# Width for the $v_\tau$ shell

Hi Leilani,

Use a Gaussian width of about 0.4 bohr if you centre the shell at 1.4 bohr. The width comes from combining a position, seen in a real-space map, with a ratio of two integrals from the stress calculation.

The map is of $v_\tau$, the derivative of the exchange energy density with respect to the kinetic-energy density. In our model crystal (TPSS exchange, rigid Gaussian $s^2p^6$ cores, not a real material) it peaks somewhere in the grey band. The stress calculation gives the black dashed line: minus the trace of the core kinetic-energy term, divided by $\int v_\tau\tau_c\,d^3r$. Here $\tau_c(x)$ is the core kinetic-energy density at distance $x$ from its atom, and $\tau_c'$ is its radial derivative. The height of $v_\tau$ cancels in this ratio, but its shape does not.

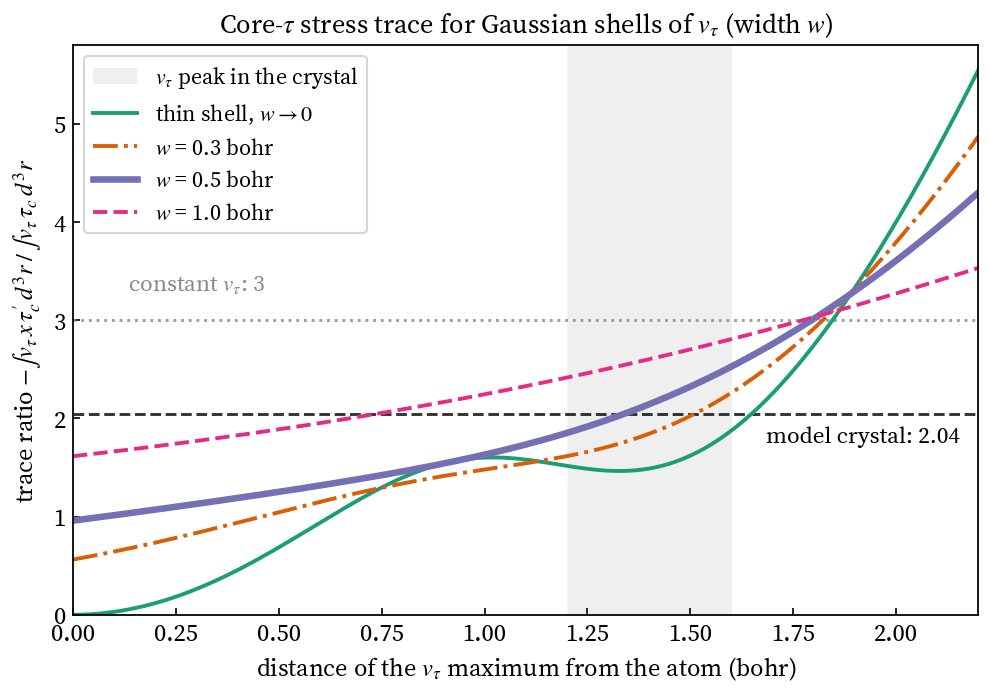

Go up from 1.4 bohr, the middle of the band. The two curves that enclose the dashed line most closely are at about 1.85 and 2.15; take their widths from the legend. The line lies

$$\frac{2.04-1.85}{2.15-1.85}\approx0.6$$

of the way from the lower curve to the upper one. The same fraction of the step in width gives $w\approx0.4$ bohr. This $w$ is a standard deviation, so the full width at half maximum is $2.355\times0.4\approx0.9$ bohr, about two thirds of the shell's radius.

The ratio can measure a width because integration by parts turns it into

$$3+\frac{\int \tau_c\,x\,v_\tau'\,d^3r}{\int \tau_c\,v_\tau\,d^3r}$$

for a spherical shell. A flat $v_\tau$ gives 3, the dotted line. A value below 3 means that the falling outer side of the shell outweighs the rising inner side, once both are weighted by $x\tau_c$. At 1.4 bohr, a broader shell has gentler slopes, and you can see the curves climb towards 3 as $w$ grows.

Please don't change the centre and keep the width. Follow the dashed line across the band from left to right: it meets the thick curve first and the dash-dotted one later. A peak further out needs a narrower shell to give the same stress ratio. If you would rather use a width already drawn, those two crossings give you matched pairs: 0.5 bohr centred at about 1.33 bohr, or 0.3 bohr centred at about 1.5 bohr. The 1.0 bohr curve meets the line near 0.7 bohr, well outside the band, so the map rules that width out.

The 0.4 bohr is an effective width: the crystal's $v_\tau$ need not be a spherical Gaussian, and one ratio cannot test that. If you can locate the peak more closely on the map, repeat the reading at that distance.

Best,
Tomasz